\section{Premises and conventions}

A branch-line hybrid is a ring of four transmission-line arms. Its four corners are the ports. The aim is to shorten each arm below a quarter wavelength, restore its behaviour at the design frequency with capacitors at the corners, and find what the shortening costs in bandwidth.

The derivation rests on these premises.
\begin{itemize}
\item The arms are uniform, lossless lines. Each has a real characteristic impedance and a phase velocity independent of frequency.
\item The arms interact at the corners alone, and each corner is a single circuit node with a common ground.
\item The capacitors are lossless, and their capacitance does not depend on frequency.
\item All four ports are terminated in the same real impedance $Z_0$.
\end{itemize}

Phasors vary as $e^{+j\omega t}$, so a negative phase is a lag. Port currents are positive when they flow into the network. The design frequency is $f_0=\omega_0/2\pi$. The angle $\theta$ is the electrical length of a shortened arm at $f_0$, with $0<\theta<\pi/2$.

\section{Admittance matrix of a line}

Let a line of impedance $Z$ run from $x=0$ to $x=\ell$, with phase constant $\beta$ and $\theta=\beta\ell$. Inside the line the voltage and the current in the $+x$ direction obey
\begin{equation}
\frac{dV}{dx}=-j\beta Z\,I,\qquad \frac{dI}{dx}=-\frac{j\beta}{Z}\,V .
\end{equation}
Eliminating the current gives $V''=-\beta^2V$. The solution that takes the values $V_1$ and $V_2$ at the two ends is
\begin{equation}
V(x)=\frac{V_1\sin(\theta-\beta x)+V_2\sin\beta x}{\sin\theta}.
\end{equation}
The first line equation gives the current as $I(x)=(j/\beta Z)\,dV/dx$. The current entering at the first end is $I_1=I(0)$, and the current entering at the second end is $I_2=-I(\ell)$. Differentiation yields
\begin{equation}
\begin{pmatrix}I_1\\ I_2\end{pmatrix}
=\frac{j}{Z}\begin{pmatrix}-\cot\theta&\csc\theta\\ \csc\theta&-\cot\theta\end{pmatrix}
\begin{pmatrix}V_1\\ V_2\end{pmatrix}.
\label{eq:line}
\end{equation}

For a quarter-wave arm of impedance $Z_q$, the angle is $\pi/2$. Its cotangent is 0 and its cosecant is 1, so
\begin{equation}
\mathbf Y_q=\frac{j}{Z_q}\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\label{eq:quarter}
\end{equation}
The current at either end is set by the voltage at the other end alone. A shortened arm must reproduce this property.

\section{Shortening one arm}

A shunt susceptance $B$ from each end to ground draws a current $jBV_1$ at the first end and $jBV_2$ at the second. It therefore adds $jB$ to each diagonal element of (\ref{eq:line}):
\begin{equation}
\mathbf Y=j\begin{pmatrix}B-\dfrac{\cot\theta}{Z}&\dfrac{\csc\theta}{Z}\\
\dfrac{\csc\theta}{Z}&B-\dfrac{\cot\theta}{Z}\end{pmatrix}.
\end{equation}
Equality with (\ref{eq:quarter}) requires two conditions. The off-diagonal elements demand $Z\sin\theta=Z_q$, and the diagonal elements demand $B=\cot\theta/Z$. For a chosen $\theta$ they have one solution:
\begin{equation}
\boxed{\,Z=\frac{Z_q}{\sin\theta},\qquad B=\frac{\cos\theta}{Z_q}\,}
\label{eq:short}
\end{equation}
Since $0<\theta<\pi/2$, the susceptance is positive, and a capacitor $B/\omega_0$ supplies it at $f_0$.

The two admittance matrices are equal at $f_0$, so the two arms give the same end currents for any pair of end voltages. The replacement therefore holds inside any surrounding circuit at that frequency, whatever the terminations are.

\section{The ring of four arms}

Number the corners 1, 2, 3, 4 around the ring. Port 1 is the input. The arms 1--2 and 3--4 are equivalent to quarter-wave arms of impedance $Z_0/\sqrt2$. The arms 2--3 and 4--1 are equivalent to quarter-wave arms of impedance $Z_0$.

Currents add at a node, so the admittance matrix of the ring is the sum of the arm matrices, each placed in the rows and columns of its two corners. By (\ref{eq:quarter}) each arm contributes off-diagonal elements alone. Define two permutation matrices: $\mathbf P$ exchanges 1 with 2 and 3 with 4, and $\mathbf Q$ exchanges 1 with 4 and 2 with 3. Then
\begin{equation}
Z_0\mathbf Y=j\mathbf M,\qquad \mathbf M=\sqrt2\,\mathbf P+\mathbf Q .
\label{eq:M}
\end{equation}

The product $\mathbf R=\mathbf P\mathbf Q=\mathbf Q\mathbf P$ exchanges 1 with 3 and 2 with 4. Each of the three matrices squares to the identity $\mathbf 1$, all three commute, and
\begin{equation}
\mathbf P\mathbf R=\mathbf Q,\qquad \mathbf Q\mathbf R=\mathbf P .
\label{eq:group}
\end{equation}
These rules reduce the four-port problem to short algebra.

\section{Scattering matrix at the design frequency}

Let the vectors $\mathbf a$ and $\mathbf b$ hold the incident and outgoing wave amplitudes, normalised so that
\begin{equation}
\mathbf V=\sqrt{Z_0}\,(\mathbf a+\mathbf b),\qquad
\mathbf I=\frac{\mathbf a-\mathbf b}{\sqrt{Z_0}} .
\end{equation}
Inserting these into $\mathbf I=\mathbf Y\mathbf V$ gives $\mathbf a-\mathbf b=Z_0\mathbf Y(\mathbf a+\mathbf b)$. Solving for $\mathbf b=\mathbf S\mathbf a$, with $Z_0\mathbf Y=j\mathbf M$, gives
\begin{equation}
\mathbf S=(\mathbf 1+j\mathbf M)^{-1}(\mathbf 1-j\mathbf M).
\label{eq:S}
\end{equation}
The inverse exists because $\mathbf M$ is real and symmetric: its eigenvalues $m$ are real, so $1+jm$ cannot vanish.

Multiply and divide by $\mathbf 1-j\mathbf M$. All factors commute, hence
\begin{equation}
\mathbf S=(\mathbf 1-\mathbf M^2-2j\mathbf M)(\mathbf 1+\mathbf M^2)^{-1}.
\end{equation}
From (\ref{eq:M}), $\mathbf M^2=3\,\mathbf 1+2\sqrt2\,\mathbf R$. Therefore $\mathbf 1+\mathbf M^2=4\,\mathbf 1+2\sqrt2\,\mathbf R$. Since $(4\,\mathbf 1+2\sqrt2\,\mathbf R)(4\,\mathbf 1-2\sqrt2\,\mathbf R)=8\,\mathbf 1$, the inverse is
\begin{equation}
(\mathbf 1+\mathbf M^2)^{-1}=\tfrac14\left(2\,\mathbf 1-\sqrt2\,\mathbf R\right).
\end{equation}
The real part of the numerator contributes
\begin{equation}
\tfrac14(-2\,\mathbf 1-2\sqrt2\,\mathbf R)(2\,\mathbf 1-\sqrt2\,\mathbf R)=-\frac{\mathbf R}{\sqrt2},
\end{equation}
where the terms in $\mathbf 1$ cancel. The rest contributes, with (\ref{eq:group}),
\begin{equation}
-\tfrac{j}{2}(\sqrt2\,\mathbf P+\mathbf Q)(2\,\mathbf 1-\sqrt2\,\mathbf R)=-\frac{j\mathbf P}{\sqrt2},
\end{equation}
where the terms in $\mathbf Q$ cancel. The sum is
\begin{equation}
\boxed{\,\mathbf S=-\frac{1}{\sqrt2}\,(j\mathbf P+\mathbf R)\,}
\label{eq:hybrid}
\end{equation}

The first column describes excitation at port 1:
\begin{equation}
S_{11}=0,\quad S_{21}=-\frac{j}{\sqrt2},\quad S_{31}=-\frac{1}{\sqrt2},\quad S_{41}=0 .
\end{equation}
The input is matched and port 4 is isolated. Ports 2 and 3 each receive half the incident power. Their ratio is $S_{31}/S_{21}=-j$, so the wave at port 3 lags the wave at port 2 by a quarter period. This is a quadrature hybrid. The permutations treat all corners alike, so the same behaviour follows for an input at any other port.

\section{Design equations}

Apply (\ref{eq:short}) with $Z_q=Z_0/\sqrt2$ to one pair of arms and with $Z_q=Z_0$ to the other, using the same $\theta$ for both. The line impedances are
\begin{equation}
Z_a=\frac{Z_0}{\sqrt2\,\sin\theta},\qquad Z_b=\frac{Z_0}{\sin\theta}.
\label{eq:Z}
\end{equation}
One arm of each kind ends at every corner. Their two end susceptances are in parallel, so one capacitor per corner suffices:
\begin{equation}
C=\frac{(1+\sqrt2)\cos\theta}{\omega_0Z_0}.
\label{eq:C}
\end{equation}
With phase velocity $v$, the arm length is $\ell=\theta v/\omega_0$.

The larger impedance is $Z_b$. If the layout admits line impedances up to $Z_{\max}>Z_0$, equation (\ref{eq:Z}) sets the shortest arm through $\sin\theta\ge Z_0/Z_{\max}$.

\section{Response near the design frequency}

Let the frequency be $f=f_0(1+\delta)$. The capacitor susceptance scales with $1+\delta$, and the electrical length becomes $(1+\delta)\theta$. In place of $\mathbf M$, the normalised admittance is now
\begin{equation}
\mathbf N=n\,\mathbf 1+o\,\mathbf M,
\end{equation}
with
\begin{align}
n&=(1+\sqrt2)\left[(1+\delta)\cos\theta-\sin\theta\cot\big((1+\delta)\theta\big)\right],\\
o&=\frac{\sin\theta}{\sin\big((1+\delta)\theta\big)} .
\end{align}
At $\delta=0$ these are $n=0$ and $o=1$, as they must be. Their derivatives there are $n'=K$ and $o'=-g$, where
\begin{equation}
K=(1+\sqrt2)\left(\cos\theta+\frac{\theta}{\sin\theta}\right),\qquad g=\theta\cot\theta .
\label{eq:Kg}
\end{equation}

Next comes the response of $\mathbf S$ to a small change $d\mathbf N$. Equation (\ref{eq:S}) can be written as $\mathbf S=-\mathbf 1+2(\mathbf 1+j\mathbf N)^{-1}$. Since $d\mathbf N$ commutes with $\mathbf M$,
\begin{equation}
d\mathbf S=\mathbf T\,d\mathbf N,\qquad
\mathbf T=-2j(\mathbf 1+j\mathbf M)^{-2}=-\tfrac{j}{2}(\mathbf 1+\mathbf S)^2 .
\end{equation}
The last form uses $(\mathbf 1+j\mathbf M)^{-1}=(\mathbf 1+\mathbf S)/2$. From (\ref{eq:hybrid}), $\mathbf S^2=j\mathbf Q$, and so
\begin{equation}
\mathbf T=-\frac{j}{2}\,\mathbf 1+\frac12\,\mathbf Q-\frac{1}{\sqrt2}\,\mathbf P+\frac{j}{\sqrt2}\,\mathbf R .
\label{eq:T}
\end{equation}
The product $\mathbf T\mathbf M$ is also needed. Insert $j\mathbf M=2(\mathbf 1+\mathbf S)^{-1}-\mathbf 1$:
\begin{equation}
\mathbf T\mathbf M=-\tfrac12(\mathbf 1+\mathbf S)(\mathbf 1-\mathbf S)=-\tfrac12(\mathbf 1-j\mathbf Q).
\end{equation}

With $d\mathbf N=(K\,\mathbf 1-g\mathbf M)\,\delta$, the first column of $\mathbf S$ becomes, to first order in $\delta$,
\begin{align}
S_{11}&=\tfrac12(g-jK)\,\delta, & S_{41}&=\tfrac12(K-jg)\,\delta,\\
S_{21}&=-\frac{j}{\sqrt2}(1-jK\delta), & S_{31}&=-\frac{1}{\sqrt2}(1-jK\delta).
\end{align}
The two outputs share the factor $1-jK\delta$, so their equal split and their quadrature have no first-order error. Reflection and leakage do appear at first order, with equal magnitudes:
\begin{equation}
\boxed{\,|S_{11}|=|S_{41}|=\kappa\,|\delta|,\qquad \kappa=\tfrac12\sqrt{K^2+g^2}\,}
\label{eq:kappa}
\end{equation}

\section{The price of shorter arms}

The quarter-wave ring is the case $\theta=\pi/2$, where $g=0$ and $\kappa=(1+\sqrt2)\pi/4$. To compare shorter arms with it, differentiate (\ref{eq:Kg}):
\begin{align}
\frac{dK}{d\theta}&=(1+\sqrt2)\,\frac{\cos\theta\,(\sin\theta\cos\theta-\theta)}{\sin^2\theta},\\
\frac{dg}{d\theta}&=\frac{\sin\theta\cos\theta-\theta}{\sin^2\theta}.
\end{align}
Because $\sin\theta\cos\theta=\tfrac12\sin2\theta<\theta$, both derivatives are negative for $0<\theta<\pi/2$. Both $K$ and $g$ are positive there, so $\kappa$ rises steadily as the arms are shortened. For a fixed small limit on reflection, the usable fractional offset is proportional to $1/\kappa$, and it shrinks accordingly.

The rise is bounded. As $\theta\to0$, $K\to2(1+\sqrt2)$ and $g\to1$. In that limit $\kappa$ is 1.30 times its quarter-wave value. Within these premises, shortening can raise the first-order reflection by no more than this factor.

Compared with the quarter-wave ring, a ring of shortened arms has the larger slope $\kappa$ at every $\theta$; the figure shows the ratio of the two slopes, which depends on $\theta$ alone. The ratio climbs as the arms are shortened and levels off at the limit for $\theta\to0$. At half the quarter-wave length, $\theta=45^\circ$, it is 1.18, so more than half of the possible rise has already occurred.

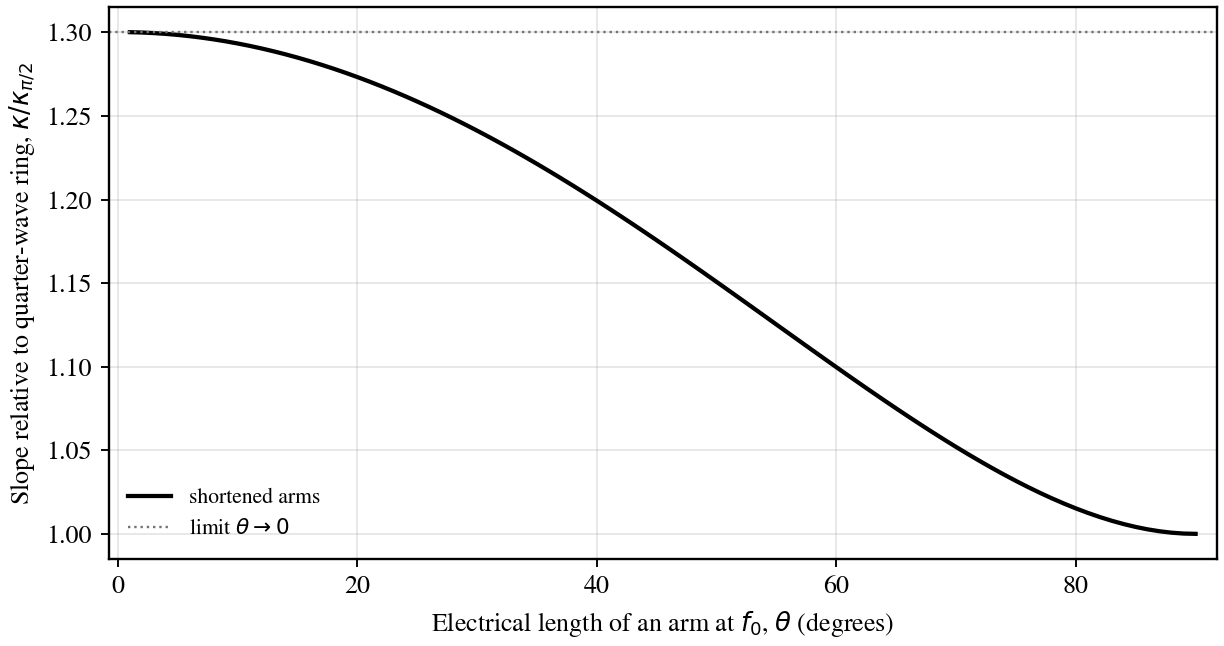

\section{Effect of a capacitor error}

Suppose all four capacitors exceed their design value by the same small fraction $\varepsilon$, while the frequency stays at $f_0$. Then $d\mathbf N=b\,\mathbf 1$ with
\begin{equation}
b=\varepsilon(1+\sqrt2)\cos\theta .
\end{equation}
The coefficients of $\mathbf 1$ and $\mathbf Q$ in (\ref{eq:T}) give, to first order,
\begin{equation}
S_{11}=-\frac{jb}{2},\qquad S_{41}=\frac b2 .
\label{eq:cap}
\end{equation}
The outputs acquire the common factor $1-jb$. A uniform capacitor error thus acts on the split in the same way as a small frequency offset: it leaves the ratio of the outputs unchanged to first order.

\section{Illustration: a 24 GHz hybrid in a silicon back end}

Take $f_0=24$ GHz, $Z_0=50\ \Omega$ and arms of $\theta=45^\circ$. The arms are modelled as lossless microstrip over a metal ground plane in the back end, with an assumed effective relative permittivity $\epsilon_{\mathrm{eff}}=4$, so that $v=c/\sqrt{\epsilon_{\mathrm{eff}}}$. The lengths below are those of this model.

Equations (\ref{eq:Z}) and (\ref{eq:C}) give the design in the last column. The middle column is the quarter-wave ring on the same line model.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Quarter-wave & Shortened\\
\hline
Impedance of arms 1--2, 3--4 ($\Omega$) & 35.4 & 50\\
Impedance of arms 2--3, 4--1 ($\Omega$) & 50 & 70.7\\
Arm length ($\mu$m) & 1560 & 781\\
Capacitor at each corner (fF) & none & 226\\
Slope $\kappa$ & 1.90 & 2.23\\
\hline
\end{tabular}
\end{center}

The arms are half as long, so a square ring encloses one quarter of the area. The first pair of arms has the port impedance itself, because $\sqrt2\sin\theta=1$ at this angle. The slope $\kappa$ grows by a factor of 1.18.

Now operate the hybrid at 24.25 GHz. Equation (\ref{eq:kappa}) predicts $|S_{11}|=|S_{41}|=0.0232$. Equation (\ref{eq:S}) with the complete $\mathbf N$ in place of $\mathbf M$ gives $|S_{11}|=0.0232$ and $|S_{41}|=0.0232$. The reflected wave is thus 32.7 dB below the incident wave. Ports 2 and 3 receive the fractions 0.4990 and 0.5000 of the incident power.

Finally, return to $f_0$ and let every capacitor be too large by an assumed 5\%. Equation (\ref{eq:cap}) predicts a reflection and a leakage of 0.0427. The complete matrix gives $|S_{11}|=0.0427$ and $|S_{41}|=0.0426$, so the reflected wave lies 27.4 dB below the incident wave. In this model the capacitor error produces more reflection than the frequency offset does.